# Appendix A. Landing point of a 270° electron beam: a wrong derivation and its repair

## A.1 Model and conventions

An electron-beam evaporation source is modelled as a point emitter, a uniform static magnetic field and a flat horizontal target. The emitter is the origin. The $x$ axis is horizontal and points along the nominal launch direction, the $y$ axis points upward, and the $z$ axis completes a right-handed set. The field is $B\hat{\mathbf z}$, with $B>0$, along the whole trajectory.

An electron of mass $m$ and charge $-e$, with $e>0$, leaves the origin with kinetic energy $eV$, where $V$ is the accelerating voltage. It is launched in the $xy$ plane at an angle $\alpha$, measured in radians from $+x$ towards $+y$. The model has no electric field beyond the origin, no space charge, no collisions and no radiation. The motion is nonrelativistic in Sections A.1 to A.6.

The Lorentz force $-e\,\mathbf v\times\mathbf B$ gives

$$
\frac{dp_x}{dt}=-eB\,v_y,\qquad \frac{dp_y}{dt}=eB\,v_x. \tag{A1}
$$

This force is perpendicular to the velocity, so the momentum keeps its magnitude $p=\sqrt{2\cdot m\,e\,V}$. An electron launched along $+x$ bends upward and follows a circle of gyroradius

$$
r=\frac{p}{eB}=\frac{1}{B}\sqrt{2\cdot\frac{m\,V}{e}}. \tag{A2}
$$

The nominal beam has $V=V_0$, $\alpha=0$ and $r=r_0$. It turns through $3\pi/2$, that is 270°, and lands moving vertically downward. The target is the half-plane $y=h$, $x<0$, so the beam can rise past it on the side $x>0$. The height $h$ is chosen for the nominal beam and stays fixed when $V$ or $\alpha$ changes. The **throw** $X$ is the value of $-x$ at the landing point. A voltage change is written as

$$
V=V_0(1+\varepsilon),\qquad r=r_0\sqrt{1+\varepsilon},\qquad \varepsilon=\frac{\Delta V}{V_0}. \tag{A3}
$$

The numerical setting is a gun at $V_0$ = 8 kV with a supply ripple of 1 %. The ripple is read as an amplitude $\varepsilon_0$, so that $\varepsilon$ swings between $-\varepsilon_0$ and $+\varepsilon_0$, and each electron keeps the energy with which it was launched. Two parameters of the model are assumed: a field $B$ = 10 mT and a launch-angle error $\alpha_1$ = 0.03 rad. All lengths below belong to this model gun, whose nominal gyroradius is $r_0$ = 30.2 mm.

## A.2 The wrong attempt

**The calculation in this section is wrong, and so is its answer.** Its lines carry the letter W.

*Step 1.* The beam starts horizontally and bends upward, so the centre of the circle lies one gyroradius above the emitter. The velocity is vertical where the beam is level with the centre, and the target is therefore placed at

$$
h=r_0. \tag{W1}
$$

*Step 2.* The beam loops over and comes down on the far side of its circle. The throw is taken to be the width of that circle, a diameter laid off horizontally from the emitter:

$$
X_{\mathrm W}=2r. \tag{W2}
$$

*Step 3.* With Eq. (A3), a voltage change moves the spot by

$$
\Delta X_{\mathrm W}=2r_0\left(\sqrt{1+\varepsilon}-1\right)= r_0\,\varepsilon+O(\varepsilon^2). \tag{W3}
$$

*Step 4.* A launch angle $\alpha$ rotates the orbit rigidly about the emitter. The diameter of Step 2 rotates with it, and its horizontal projection becomes $2r_0\cos\alpha$:

$$
\Delta X_{\mathrm W}=2r_0(\cos\alpha-1)=-r_0\,\alpha^2+O(\alpha^4). \tag{W4}
$$

*Wrong answer.* The spot lies 30.2 mm above the emitter and 60.3 mm to the side. The ripple sweeps it over 0.603 mm from peak to peak, and a launch-angle error has no effect in first order.

## A.3 The symptom

The predicted landing point cannot lie on the orbit. Its distance from the emitter is

$$
\sqrt{(2r_0)^2+r_0^2}=\sqrt5\,r_0 ,
$$

or 67.4 mm. Both points are supposed to lie on a circle of diameter 60.3 mm, and no chord of a circle is longer than its diameter.

The equations of motion show the same contradiction. Integrating Eq. (A1) from the launch, with $\alpha=0$, gives

$$
p_x=p-eB\,y,\qquad p_y=eB\,x. \tag{A4}
$$

Horizontal displacement is thus proportional to vertical momentum. Since $|p_y|\le p$, the whole orbit lies in the strip $|x|\le r$. An electron at $x=-2r_0$ would need $|p_y|=2p$ and hence a kinetic energy of at least $4eV_0$, or 32 keV. It was launched with 8 keV, and the magnetic field does no work.

A check of dimensions or of scaling does not reveal the fault. The expression $2r$ is a length, it is proportional to $\sqrt V/B$, and it gives a fractional shift $\Delta X/X=\varepsilon/2$ in first order. Any constant multiple of $r$ has these three properties, so they cannot fix the multiplier.

## A.4 The faulty line

The faulty line is **Eq. (W2), which uses the gyrodiameter as the horizontal throw.** Equation (W1) is correct: a vertical landing requires $p_x=0$, and Eq. (A4) then gives $y=r_0$. Equations (W3) and (W4) inherit the fault from Step 2.

The nominal orbit crosses the level $y=r_0$ twice. It rises through that level at $x=+r_0$ after a quarter turn and descends through it at $x=-r_0$ after three quarters of a turn. The diameter $2r_0$ is the distance between these two crossings. The emitter sits at the bottom of the circle, horizontally midway between them, and the diameter that passes through it is vertical. In effect, Eq. (W2) measures the throw from the rising crossing instead of from the emitter.

## A.5 The mended derivation

### Orbit and nominal landing point

Let $\varphi$ be the direction of the velocity, measured like $\alpha$, so that $\mathbf p=p(\cos\varphi,\sin\varphi)$. Equation (A1) is satisfied by $\varphi=\alpha+\omega t$ with $\omega=eB/m$. The element of path length is $r\,d\varphi$, and integration from the launch gives

$$
\begin{aligned}
x&=\int_\alpha^\varphi r\cos\varphi'\,d\varphi'=r(\sin\varphi-\sin\alpha),\\
y&=\int_\alpha^\varphi r\sin\varphi'\,d\varphi'=r(\cos\alpha-\cos\varphi).
\end{aligned} \tag{A5}
$$

This is a circle centred at $(-r\sin\alpha,\;r\cos\alpha)$. For the nominal beam, $\alpha=0$ and $\varphi=3\pi/2$ give $(x,y)=(-r_0,r_0)$, so

$$
\boxed{X_0=h=r_0=\frac1B\sqrt{2\cdot\frac{m\,V_0}{e}}} \tag{A6}
$$

The beam lands one gyroradius above the emitter and one gyroradius to the side, opposite to the launch direction. The chord from emitter to spot is $\sqrt2\,r_0$, which is shorter than the diameter. Equation (A4) gives $p_x=0$ and $p_y=-p$ at the spot, so both contradictions of Section A.3 are removed.

### Intersection with the fixed plane

A perturbed beam stops where it meets the target, so its final direction has to be found from $y=h$. Equation (A5) gives

$$
\cos\varphi=\cos\alpha-\frac hr. \tag{A7}
$$

The orbit crosses this level if $|r\cos\alpha-h|<r$. The descending crossing has $\sin\varphi<0$, and inserting that root into $X=-x$ gives

$$
X=r\sin\alpha+\sqrt{r^2-(r\cos\alpha-h)^2}. \tag{A8}
$$

At the nominal point, $r=h=r_0$ and $\alpha=0$, the bracket under the root vanishes. Its square contributes nothing to the first derivatives, which are

$$
\frac{\partial X}{\partial r}=1,\qquad \frac{\partial X}{\partial\alpha}=r_0,\qquad \frac{\partial X}{\partial h}=0. \tag{A9}
$$

Equation (A3) gives $\Delta r=r_0\varepsilon/2$ in first order. For $|\varepsilon|\ll1$ and $|\alpha|\ll1$, the first-order motion of the spot on the fixed plane is therefore

$$
\boxed{\Delta X=r_0\,\frac{\Delta V}{2V_0}+r_0\,\alpha} \tag{A10}
$$

A higher voltage and an upward tilt both lengthen the throw. The voltage term arises because the leftmost point of the circle moves outward by $\Delta r$; its equal upward motion lies along the landing beam and does not shift the spot in first order. The angle term arises because the tilt carries the centre of the circle sideways by $r_0\sin\alpha$.

### Finite changes

With $h=r_0$, Eq. (A8) reduces for a voltage change alone and for a tilt alone to

$$
\begin{aligned}
X(\varepsilon,0)&=r_0\sqrt{2\sqrt{1+\varepsilon}-1},\\
X(0,\alpha)&=r_0\left[\sin\alpha+\sqrt{1-(1-\cos\alpha)^2}\right].
\end{aligned} \tag{A11}
$$

When both act together, expansion of Eq. (A8) through second order gives

$$
\frac{X}{r_0}=1+\frac\varepsilon2+\alpha-\frac{\varepsilon^2}{4}+\frac{\varepsilon\alpha}{2}+\dots \tag{A12}
$$

The term in $\varepsilon^2$ has the same value at both extremes of the ripple. It makes the inward excursion larger than the outward one and cancels from the peak-to-peak sweep. For $\alpha=0$, that sweep is $r_0\varepsilon_0$ up to terms of third order.

Equation (A8) also identifies the geometry to which the wrong formulas belong. Put the target level with the emitter, $h=0$, and launch nearly vertically, $\alpha=\pi/2+\beta$ with $|\beta|<\pi/2$. Then

$$
X=r\cos\beta+\sqrt{r^2-r^2\sin^2\beta}=2r\cos\beta. \tag{A13}
$$

The throw $2r$ and the absence of a first-order angle term are thus properties of a half turn. Step 2 transferred both to a three-quarter turn, which has neither.

## A.6 Size of the error

The table compares the two calculations for the 8 kV gun in the assumed field of 10 mT. The wrong column uses Eq. (W2) and the unexpanded forms of Eqs. (W3) and (W4). The mended column uses Eqs. (A6) and (A11). A positive shift lengthens the throw.

| Quantity | Wrong (mm) | Mended (mm) | Wrong minus mended (mm) |
|---|---|---|---|
| Nominal throw | 60.3 | 30.2 | 30.2 |
| Shift at $\varepsilon=+\varepsilon_0$ | 0.3009 | 0.1501 | 0.1508 |
| Shift at $\varepsilon=-\varepsilon_0$ | -0.3024 | -0.1516 | -0.1508 |
| Ripple sweep, peak to peak | 0.6032 | 0.3016 | 0.3016 |
| Shift at $\alpha=+\alpha_1$ | -0.0271 | 0.9047 | -0.9318 |

The wrong attempt doubles the throw and, in first order, the ripple motion. Equation (A10) gives a ripple amplitude of 0.151 mm, against 0.302 mm from Eq. (W3). Every entry of the table is proportional to $r_0$, so ratios between entries do not depend on the assumed field.

A crucible centred according to Eq. (W2) would have its centre 30.2 mm beyond the spot. This offset is 100 times the true peak-to-peak sweep.

The slip also reverses the ranking of the two disturbances. In the wrong attempt, the outward ripple excursion is 11.1 times the magnitude of the shift from the assumed tilt, and that shift has the wrong sign. In the mended calculation the tilt moves the spot 6.03 times as far as the outward ripple excursion does. By Eq. (A10), a tilt of $\varepsilon_0/2$ = 0.00500 rad already matches the ripple amplitude.

Step 4 rotated a horizontal diameter, whereas Eq. (A11) intersects the tilted orbit with the fixed plane; the figure shows both shifts against $\alpha$ for $\varepsilon=0$ and $h=r_0$ = 30.2 mm. The wrong curve is a shallow parabola that never rises above zero. The mended curve is almost a straight line of slope $r_0$, which passes the ripple amplitude of 0.151 mm at $\alpha=\varepsilon_0/2$ and reaches 0.905 mm at the assumed tilt.

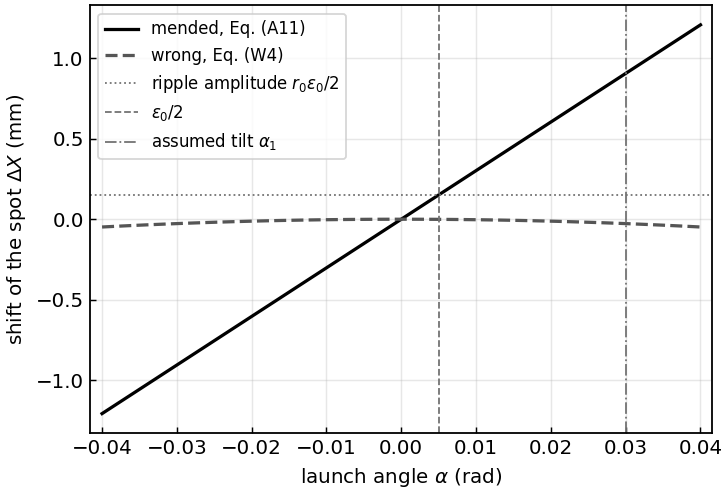

Retuning the field can bring the beam to the misplaced crucible, at the cost of the vertical landing. For $\alpha=0$, Eq. (A8) gives $X^2=2rh-h^2$. With $X=2r_0$ and $h=r_0$ this requires $r=5r_0/2$, so the field must fall to $2/5$ of its value, 4 mT. Equation (A7) then gives $\cos\varphi=3/5$. The beam arrives 36.9° from the vertical, after a turn of 306.9°.

## A.7 Relativistic momentum

Equation (A1) also holds for the relativistic momentum, and the orbit is again a circle of radius $p/(eB)$. The geometric results (A5) and (A7) to (A9) therefore carry over. With $c$ the speed of light and $\kappa=eV_0/(mc^2)$, the relation $(pc)^2=(eV+mc^2)^2-(mc^2)^2$ gives

$$
r_{\mathrm{rel}}=r_0\sqrt{(1+\varepsilon)\left[1+\tfrac12\kappa(1+\varepsilon)\right]}. \tag{A14}
$$

Let the target be placed at the nominal value of $r_{\mathrm{rel}}$, so that the landing stays vertical. The throw and its first-order voltage shift are then

$$
X_{0,\mathrm{rel}}=r_0\sqrt{1+\frac\kappa2},\qquad
\Delta X_{\mathrm{rel}}=\frac{r_0\,\varepsilon}{2}\,\frac{1+\kappa}{\sqrt{1+\kappa/2}}. \tag{A15}
$$

At 8 kV, $\kappa$ = 0.0157. The throw exceeds that of Eq. (A6) by 0.39 %, and the ripple amplitude exceeds that of Eq. (A10) by 1.2 %. Each correction is less than one fiftieth of the error made by taking the gyrodiameter for the throw, which doubles both quantities.